\section*{Fractional Fokker--Planck equation, Mittag-Leffler modes and the generalised Einstein relation}

\subsection*{1. Premises}

A particle performs a continuous-time random walk in one dimension, in a static, smooth potential energy $U(x)$ with force $f(x)=-U'(x)$. Its probability density is $P(x,t)$, with $P(x,0)=P_0(x)$. A hat denotes the Laplace transform, $\hat g(s)=\int_0^\infty e^{-st}g(t)\,dt$, and powers of $s$ are taken on the principal branch. The transform turns a convolution in time into a product, and
\begin{equation}\label{power}
\int_0^\infty e^{-st}\,\frac{t^{\mu-1}}{\Gamma(\mu)}\,dt=s^{-\mu},\qquad \mu>0 .
\end{equation}

\begin{description}
\item[P1. Jumps.] The particle waits on the sites of a lattice of spacing $\ell$ and jumps instantaneously to a neighbouring site. A jump that would cross a reflecting wall returns it to its site and starts a new wait.

\item[P2. Waits.] The waiting times are independent and have one density $\psi(t)$, which does not depend on the site, the force or the direction of the jump. The first wait starts at $t=0$. The transform $\hat\psi$ is a function of $s\tau$, where $\tau$ is a microscopic time, and
\begin{equation}\label{wait}
1-\hat\psi(s)=(s\tau)^\alpha\,[1+o(1)]\quad (s\tau\to0),\qquad 0<\alpha<1 .
\end{equation}

\item[P3. Local bias.] A jump from $x$ goes to the right or to the left with probability
\begin{equation}\label{bias}
p_\pm(x)=\tfrac12\,[1\pm b\,\ell f(x)],\qquad b\,\ell\,|f|\le 1 .
\end{equation}
The constant $b>0$ is an inverse energy and is the same for every potential.

\item[P4. Continuum limit.] We let $\ell\to0$ and $\tau\to0$ at fixed $b$ and fixed $\ell^2/\tau^\alpha$. This describes times $t\gg\tau$, densities and forces that vary little over one spacing, and a weak bias per jump, $b\,\ell\,|f|\ll1$.

\item[P5. Heat bath.] The medium is in equilibrium at temperature $T$, so the Boltzmann density is a stationary state of a confined particle.
\end{description}

\subsection*{2. The waiting time}

The probability that a wait lasts longer than $t$ is
\begin{equation}\label{surv}
\Psi(t)=1-\int_0^t\psi(t')\,dt',\qquad \hat\Psi(s)=\frac{1-\hat\psi(s)}{s} .
\end{equation}
The mean wait is $\int_0^\infty\Psi\,dt=\lim_{s\to0}\hat\Psi(s)$. By \eqref{wait}, $\hat\Psi\simeq\tau^\alpha s^{\alpha-1}$ at small $s$, so the mean wait is infinite.

A trap model realises P2 and fixes $\alpha$ and $\tau$. At each arrival, let the particle enter a trap whose depth $\epsilon\ge0$ is drawn afresh from the density $e^{-\epsilon/k_BT_0}/(k_BT_0)$, with $T_0>T$. Let it leave at the rate $\nu u$, where $u=e^{-\epsilon/k_BT}$ and $\nu$ is an attempt frequency. Changing variable from $\epsilon$ to $u$ gives the density $\alpha u^{\alpha-1}$ on $0<u\le1$, with $\alpha=T/T_0$. An exponential wait of rate $\nu u$ has the transform $\nu u/(s+\nu u)$. Average over $u$ and put $y=\nu u/s$:
\begin{equation}
1-\hat\psi(s)=\int_0^1\frac{\alpha u^{\alpha-1}\,s}{s+\nu u}\,du
=\alpha\Big(\frac{s}{\nu}\Big)^{\alpha}\int_0^{\nu/s}\frac{y^{\alpha-1}}{1+y}\,dy .
\end{equation}
As $s/\nu\to0$ the last integral tends to Euler's beta integral, equal to $\pi/\sin\pi\alpha$. This is \eqref{wait} with
\begin{equation}\label{trap}
\alpha=\frac{T}{T_0},\qquad \tau=\frac1\nu\Big(\frac{\pi\alpha}{\sin\pi\alpha}\Big)^{1/\alpha}.
\end{equation}

\subsection*{3. Master equation}

On the lattice, $\ell P(x,t)$ is the probability of occupying site $x$. Away from walls, one jump maps a distribution $g$ to
\begin{equation}\label{jump}
(Mg)(x)=p_+(x-\ell)\,g(x-\ell)+p_-(x+\ell)\,g(x+\ell).
\end{equation}
Let $\ell\,q(x,t)\,dt$ be the probability that a wait begins at $x$ during $dt$. A wait begins either at $t=0$ or when an earlier wait ends in a jump. The particle is at $x$ at time $t$ if a wait began there at some $t'\le t$ and has not ended. Since waits and directions are independent,
\begin{align}
q(x,t)&=P_0(x)\,\delta(t)+\int_0^t\psi(t-t')\,(Mq)(x,t')\,dt',\\
P(x,t)&=\int_0^t\Psi(t-t')\,q(x,t')\,dt' ,
\end{align}
where the delta function lies wholly inside the range of integration. The transforms are $\hat q=P_0+\hat\psi M\hat q$ and, by \eqref{surv}, $s\hat P=(1-\hat\psi)\hat q$. Subtract $\hat\psi\hat q$ from both sides of the first and eliminate $\hat q$ with the second:
\begin{equation}\label{master}
s\hat P-P_0=\frac{s\,\hat\psi}{1-\hat\psi}\,(M-1)\hat P .
\end{equation}
The waiting time enters through a scalar factor, and the force through $M$.

\subsection*{4. Fractional Fokker--Planck equation}

Insert \eqref{bias} in \eqref{jump}. The unbiased part is a second difference of $g$, and the biased part is a central first difference of $fg$. Taylor's theorem gives
\begin{equation}\label{expand}
(M-1)g=\frac{\ell^2}{2}\,\partial_x^2g-b\,\ell^2\,\partial_x(fg)+O(\ell^4).
\end{equation}
By \eqref{wait}, the scalar factor in \eqref{master} is $s^{1-\alpha}\tau^{-\alpha}[1+o(1)]$ as $\tau\to0$ at fixed $s$. Define the generalised diffusion and friction coefficients
\begin{equation}\label{coef}
K_\alpha=\frac{\ell^2}{2\tau^\alpha},\qquad \frac1{\eta_\alpha}=\frac{b\,\ell^2}{\tau^\alpha}.
\end{equation}
Both stay fixed under P4, while the remainder, of order $\ell^4/\tau^\alpha$, vanishes. The dimension of $K_\alpha$ is length$^2$/time$^\alpha$. With $f=-U'$ the limit of \eqref{master} is
\begin{equation}\label{lap}
s\hat P-P_0=s^{1-\alpha}\,\mathcal L\hat P,\qquad
\mathcal Lg=\partial_x\Big(\frac{U'}{\eta_\alpha}\,g\Big)+K_\alpha\,\partial_x^2g .
\end{equation}

To return to the time domain, define the Riemann--Liouville integral and derivative,
\begin{equation}\label{RL}
I_t^\alpha g=\frac1{\Gamma(\alpha)}\int_0^t\frac{g(t')}{(t-t')^{1-\alpha}}\,dt',\qquad
D_t^{1-\alpha}g=\partial_t\,I_t^\alpha g .
\end{equation}
By \eqref{power} and the convolution rule, $I_t^\alpha g$ has the transform $s^{-\alpha}\hat g$. Dividing \eqref{lap} by $s$ and inverting therefore gives $P=P_0+I_t^\alpha\mathcal LP$. One time derivative yields the fractional Fokker--Planck equation,
\begin{equation}\label{ffpe}
\frac{\partial P}{\partial t}=D_t^{1-\alpha}\left[\frac{\partial}{\partial x}\frac{U'(x)}{\eta_\alpha}+K_\alpha\frac{\partial^2}{\partial x^2}\right]P .
\end{equation}
The first $x$ derivative acts on the product $U'P$. Through \eqref{RL}, the rate of change at time $t$ depends on the whole history since $t=0$. Setting $\alpha=1$ makes $D_t^{1-\alpha}$ the identity and gives the ordinary overdamped Fokker--Planck equation.

Equation \eqref{ffpe} is a continuity equation, $\partial_tP=-\partial_xJ$, with current
\begin{equation}\label{flux}
J=D_t^{1-\alpha}S[P],\qquad S[g]=-\frac{U'}{\eta_\alpha}\,g-K_\alpha\,\partial_xg .
\end{equation}
On the lattice the net transfer per jump across a bond is $p_+(x)g(x)-p_-(x+\ell)g(x+\ell)=\ell\,(bfg-\tfrac12\partial_xg)+O(\ell^2)$, whose leading term is proportional to $S[g]$. Nothing is transferred across a reflecting wall, so the boundary condition there is $S[P]=0$.

\subsection*{5. Stationary state}

Confine the particle to $0\le x\le L$ by reflecting walls. For a time-independent density $P_{\rm st}$, \eqref{RL} turns the right side of \eqref{ffpe} into $t^{\alpha-1}\mathcal LP_{\rm st}/\Gamma(\alpha)$. Stationarity thus requires $\mathcal LP_{\rm st}=-\partial_xS[P_{\rm st}]=0$. Hence $S$ is constant, and the walls make the constant zero. Integrating $S=0$ gives
\begin{equation}
P_{\rm st}(x)\propto\exp\Big[-\frac{U(x)}{\eta_\alpha K_\alpha}\Big].
\end{equation}
By P5 this must coincide, for every $U$, with
\begin{equation}\label{boltz}
P_B(x)=\frac{e^{-U(x)/k_BT}}{Z},\qquad Z=\int_0^Le^{-U/k_BT}\,dx .
\end{equation}
Comparing exponents gives the generalised Einstein relation,
\begin{equation}\label{einstein}
K_\alpha=\frac{k_BT}{\eta_\alpha}.
\end{equation}
The exponential form follows from the walk, and P5 identifies its energy scale with $k_BT$. By \eqref{coef}, $\eta_\alpha K_\alpha=1/(2b)$, so the bias constant is $b=1/(2k_BT)$.

\subsection*{6. Eigenmodes}

Write a density as $P_Bg$. Since $P_B'=-U'P_B/k_BT$, relation \eqref{einstein} cancels the drift term in \eqref{flux}:
\begin{equation}
S[P_Bg]=-K_\alpha P_B\,g',\qquad \mathcal L(P_Bg)=K_\alpha\,(P_B\,g')' .
\end{equation}
The eigenvalue problem $\mathcal L(P_Bg_n)=-\lambda_nP_Bg_n$ becomes
\begin{equation}\label{SL}
-K_\alpha\,(P_B\,g_n')'=\lambda_nP_B\,g_n,\qquad g_n'(0)=g_n'(L)=0 .
\end{equation}
The weight $P_B$ is smooth and positive on a finite interval, so this is a regular Sturm--Liouville problem. Its eigenvalues are real, discrete and simple. Its eigenfunctions are complete and can be chosen to obey $\int_0^LP_B\,g_mg_n\,dx=\delta_{mn}$. Multiply \eqref{SL} by $g_n$ and integrate by parts:
\begin{equation}
\lambda_n=K_\alpha\int_0^LP_B\,(g_n')^2\,dx\ \ge 0 .
\end{equation}
Equality requires a constant $g_n$. Thus $g_0=1$, $\lambda_0=0$, and $0<\lambda_1<\lambda_2<\dots$, each of dimension time$^{-\alpha}$.

Take $P_0$ square integrable and define the amplitudes $c_n(t)=\int_0^Lg_nP\,dx$. Multiply \eqref{lap} by $g_n$ and integrate by parts twice. The boundary terms vanish because $S[\hat P]$ and $g_n'$ vanish at the walls, leaving $s\hat c_n-c_n(0)=-\lambda_ns^{1-\alpha}\hat c_n$. Therefore
\begin{equation}\label{amp}
\hat c_n(s)=c_n(0)\,\frac{s^{\alpha-1}}{s^\alpha+\lambda_n}
=c_n(0)\sum_{k=0}^\infty(-\lambda_n)^k\,s^{-1-\alpha k}.
\end{equation}
The geometric series converges absolutely for $s^\alpha>\lambda_n$, which permits inversion term by term with \eqref{power}:
\begin{equation}\label{ML}
c_n(t)=c_n(0)\,E_\alpha(-\lambda_nt^\alpha),\qquad
E_\alpha(z)=\sum_{k=0}^\infty\frac{z^k}{\Gamma(1+\alpha k)} .
\end{equation}
Here $E_\alpha$ is the Mittag-Leffler function. Normalisation gives $c_0=1$, and the solution of \eqref{ffpe} is
\begin{equation}\label{modes}
P(x,t)=P_B(x)\Big[1+\sum_{n\ge1}c_n(0)\,g_n(x)\,E_\alpha(-\lambda_nt^\alpha)\Big].
\end{equation}
By \eqref{SL}, the shapes $g_n$ and the ratios $\lambda_n/K_\alpha$ do not depend on $\alpha$. Mode $n$ has the time scale $t_n=\lambda_n^{-1/\alpha}$.

\subsection*{7. Decay of a mode}

At short times the series gives $E_\alpha(-\lambda t^\alpha)=1-\lambda t^\alpha/\Gamma(1+\alpha)+O(t^{2\alpha})$. For long times, apply the Bromwich inversion integral to $s^{\alpha-1}/(s^\alpha+\lambda)$ with $\lambda>0$. There is no pole on the principal sheet, since $s^\alpha=-\lambda$ needs $|\arg s|\ge\pi/\alpha>\pi$. Fold the contour onto the cut along the negative axis. The large arcs vanish by Jordan's lemma, and a circle of radius $\rho$ about the origin contributes $O(\rho^\alpha)$. The two banks combine into $1/\pi$ times the imaginary part at $s=re^{-i\pi}$:
\begin{equation}\label{spec}
E_\alpha(-\lambda t^\alpha)=\frac{\sin\pi\alpha}{\pi}\int_0^\infty
\frac{\lambda\,r^{\alpha-1}\,e^{-rt}\,dr}{r^{2\alpha}+2\lambda r^\alpha\cos\pi\alpha+\lambda^2}.
\end{equation}
The denominator equals $(r^\alpha+\lambda\cos\pi\alpha)^2+\lambda^2\sin^2\pi\alpha$ and is positive. Each mode is therefore a positive superposition of exponentials and falls monotonically from 1 to 0. Parseval's identity applied to \eqref{modes} then shows that $P$ tends to $P_B$ in the mean square.

Now put $r=y/t$ and let $t\to\infty$. The denominator tends to $\lambda^2$ and is bounded below by $\lambda^2\sin^2\pi\alpha$, so dominated convergence applies. The remaining integral is $\Gamma(\alpha)$. With $\Gamma(\alpha)\Gamma(1-\alpha)=\pi/\sin\pi\alpha$,
\begin{equation}\label{tail}
E_\alpha(-\lambda t^\alpha)\simeq\frac{1}{\Gamma(1-\alpha)\,\lambda t^\alpha},\qquad \lambda t^\alpha\gg1 .
\end{equation}
All decaying modes end with the same power of $t$. The ratio of the decay factors of modes $n$ and 1 tends to $\lambda_1/\lambda_n$, so each higher mode with $c_n(0)\ne0$ keeps a finite share of the late deviation $P-P_B$. Since $\alpha<1$, the time integral of each decay factor diverges.

For $\alpha=1/2$ there is a closed form. Differentiating the series \eqref{ML} shows that $w(z)=E_{1/2}(-z)$ obeys $w'=2zw-2/\sqrt\pi$ with $w(0)=1$. The integrating factor $e^{-z^2}$ gives
\begin{equation}\label{half}
E_{1/2}(-z)=e^{z^2}\,\mathrm{erfc}\,z .
\end{equation}

\subsection*{8. Response to a constant force}

Take the infinite line, $P_0=\delta(x)$, and a constant force $F$, so that $U=-Fx$. For $x\ne0$, \eqref{lap} has constant coefficients, and its normalisable solution decays exponentially on both sides. We may thus multiply by $x$ or $x^2$ and integrate by parts without boundary terms. With $m_k=\langle x^k\rangle_F$ and $\hat m_0=1/s$,
\begin{equation}
s\,\hat m_1=s^{1-\alpha}\,\frac{F}{\eta_\alpha}\,\hat m_0,\qquad
s\,\hat m_2=s^{1-\alpha}\Big(\frac{2F}{\eta_\alpha}\,\hat m_1+2K_\alpha\,\hat m_0\Big).
\end{equation}
Solve in turn and invert with \eqref{power}:
\begin{align}
\langle x\rangle_F&=\frac{F}{\eta_\alpha}\,\frac{t^\alpha}{\Gamma(1+\alpha)},\label{m1}\\
\langle x^2\rangle_F&=\frac{2K_\alpha t^\alpha}{\Gamma(1+\alpha)}+\Big(\frac{F}{\eta_\alpha}\Big)^2\frac{2\,t^{2\alpha}}{\Gamma(1+2\alpha)}.\label{m2}
\end{align}
At $F=0$ the spreading is subdiffusive, $\langle x^2\rangle_0=2K_\alpha t^\alpha/\Gamma(1+\alpha)$. Divide \eqref{m1} by this expression. The time dependence cancels, and \eqref{einstein} gives the Einstein relation between response and fluctuation,
\begin{equation}\label{response}
\langle x(t)\rangle_F=\frac{F\,\langle x^2(t)\rangle_0}{2k_BT}.
\end{equation}

The cancellation can be traced on the lattice. Let $N(t)$ be the number of jumps up to time $t$; by P2 its distribution does not depend on $F$. Each jump has the mean displacement $b\,\ell^2F$, so $\langle x\rangle_F=b\,\ell^2F\langle N\rangle$. Without force the jumps are independent with zero mean, so $\langle x^2\rangle_0=\ell^2\langle N\rangle$. The ratio is $bF=F/(2k_BT)$, as in \eqref{response}.

The force is weak in the sense of P4, $|F|\ell\ll2k_BT$, and both averages refer to walks whose first wait starts at $t=0$. The second moment in \eqref{response} is that of the force-free walk. By \eqref{m1} and \eqref{m2}, the variance of the driven walk is
\begin{equation}
\langle x^2\rangle_F-\langle x\rangle_F^2=\langle x^2\rangle_0+\Big[\frac{2\,\Gamma(1+\alpha)^2}{\Gamma(1+2\alpha)}-1\Big]\langle x\rangle_F^2 ,
\end{equation}
where the bracket equals $\pi/2-1$ at $\alpha=1/2$.

\subsection*{9. Illustration: carriers in the built-in field of an amorphous junction}

Model the junction layer of an amorphous semiconductor, such as selenium, by the trap walk of Section 2 on $0\le x\le L$. Holes of charge $e$ are created uniformly at $t=0$, so $P_0=1/L$. Assume blocking contacts, no recombination, independent carriers and a uniform built-in field that the carriers do not alter. A built-in voltage $V$ gives $U=eVx/L$, which drives the holes towards $x=0$. Put
\begin{equation}
\xi=\frac xL,\qquad v=\frac{eV}{2k_BT},\qquad LP_B=\frac{2v\,e^{-2v\xi}}{1-e^{-2v}} .
\end{equation}

With $\lambda_n=K_\alpha\Lambda_n/L^2$ and primes now denoting $\xi$ derivatives, \eqref{SL} reads $h_n''-2vh_n'+\Lambda_nh_n=0$ for the unnormalised eigenfunctions $h_n$. The solution with zero slope at $\xi=0$ is
\begin{equation}
h_n=e^{v\xi}\Big(\cos k_n\xi-\frac{v}{k_n}\sin k_n\xi\Big),\qquad \Lambda_n=k_n^2+v^2 .
\end{equation}
Its derivative is $h_n'=-(\Lambda_n/k_n)\,e^{v\xi}\sin k_n\xi$, so the wall at $\xi=1$ selects $k_n=n\pi$, $n\ge1$, for the decaying modes. Three elementary integrals are needed:
\begin{align}
\int_0^1e^{-2v\xi}h_n^2\,d\xi&=\frac{\Lambda_n}{2k_n^2},\\
\int_0^1h_n\,d\xi&=\frac{2v\,[(-1)^ne^{v}-1]}{\Lambda_n},\\
\int_0^1\xi\,e^{-2v\xi}h_n\,d\xi&=\frac{(-1)^ne^{-v}-1}{\Lambda_n}.
\end{align}
The last follows by parts from $e^{-2v\xi}h_n=(e^{-v\xi}\sin k_n\xi)'/k_n$. The amplitude $A_n$ of the uniform initial profile is the second integral divided by the first, and \eqref{modes} becomes
\begin{equation}\label{profile}
LP=LP_B+\sum_{n\ge1}A_n\,e^{-2v\xi}h_n(\xi)\,E_\alpha(-\lambda_nt^\alpha),\qquad
A_n=\frac{4vk_n^2\,[(-1)^ne^v-1]}{\Lambda_n^2}.
\end{equation}
Multiplying by $\xi$ and using the third integral gives the centroid,
\begin{equation}\label{centroid}
\langle x\rangle-x_B=L\sum_{n\ge1}B_n\,E_\alpha(-\lambda_nt^\alpha),\qquad
B_n=\frac{8vk_n^2\,[1-(-1)^n\cosh v]}{\Lambda_n^3},
\end{equation}
where $x_B=L\,[1/(2v)-1/(e^{2v}-1)]$ is the centroid of $P_B$. By \eqref{coef}, the arguments are
\begin{equation}
\lambda_nt^\alpha=\frac{\Lambda_n}{\Lambda_1}\Big(\frac{t}{t_1}\Big)^\alpha,\qquad
t_1=\tau\Big(\frac{2L^2}{\ell^2\Lambda_1}\Big)^{1/\alpha}.
\end{equation}
The function $zE_\alpha(-z)$ is bounded for $z\ge0$, being continuous with a finite limit, and $\sum|B_n|/\Lambda_n$ converges. Hence \eqref{tail} may be inserted term by term:
\begin{equation}\label{late}
\langle x\rangle-x_B\simeq\frac{CL}{\Gamma(1-\alpha)}\Big(\frac{t_1}{t}\Big)^\alpha,\qquad
C=\Lambda_1\sum_{n\ge1}\frac{B_n}{\Lambda_n},\qquad t\to\infty\ \text{at fixed } v .
\end{equation}

Take $T$ = 300 K and the assumed parameters $T_0$ = 600 K, $\nu$ = 1 ps$^{-1}$, $\ell$ = 1 nm, $L$ = 1000 nm and $V$ = 0.2 V. The numbers that follow belong to this model and are not properties of selenium. Equations \eqref{trap} and \eqref{coef} give $\alpha=1/2$, $\tau$ = 2.47 ps and $K_\alpha$ = 0.318 $\mu$m$^2$\,s$^{-1/2}$. By \eqref{einstein}, the generalised mobility is $e/\eta_\alpha$ = 12.3 $\mu$m$^2$\,V$^{-1}$\,s$^{-1/2}$.

The reduced voltage is $v$ = 3.87, so $\Lambda_1$ = 24.8 and $t_1$ = 16.0 ms. The bias per jump is $b\,\ell\,|f|=v\ell/L$ = 0.00387, and the earliest time tabulated below is 1.60 ms, far longer than $\tau$, as P4 requires. The centroid relaxes from $L/2$ to $x_B$ = 129 nm, and the reduced density $LP(0,t)$ at the contact goes from 1 to 7.74. The tail coefficient is $C$ = 0.431. The table evaluates \eqref{profile} and \eqref{centroid} with \eqref{half} and 80 modes; its last column is the asymptote \eqref{late}.

\begin{center}
\begin{tabular}{cccc}
\hline
$t/t_1$ & $LP(0,t)$ & $\langle x\rangle-x_B$ (nm) & asymptote (nm)\\
\hline
0.1 & 2.48 & 286.0 & 768.1\\
1 & 4.23 & 178.4 & 242.9\\
10 & 6.25 & 73.0 & 76.8\\
100 & 7.25 & 24.2 & 24.3\\
\hline
\end{tabular}
\end{center}

In the last row the asymptote agrees with the mode sum to better than one per cent. From there on, reducing the displacement $\langle x\rangle-x_B$ by a factor of ten takes a hundredfold longer time. By \eqref{late}, the displacement falls to one hundredth of its initial value of 371 nm at $t$ = 69 s, although the time scale of the slowest mode is 16.0 ms.

The displacement $\langle x\rangle-x_B$ from the mode sum \eqref{centroid} is plotted against $t/t_1$ on logarithmic axes, together with the asymptote \eqref{late}, for $\alpha=1/2$, $v$ = 3.87 and $L$ = 1000 nm. It starts to fall well before $t_1$, approaches the asymptote from below, and beyond about ten times $t_1$ follows a straight line of slope $-1/2$. The time $t_1$ thus marks a broad crossover to a power law, along which the displacement reaches one hundredth of its initial value only at $t/t_1$ = 4300.

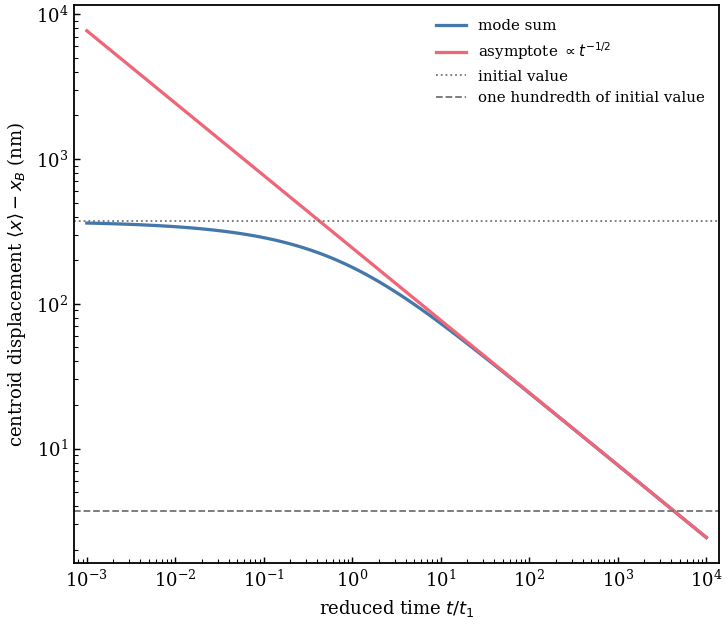

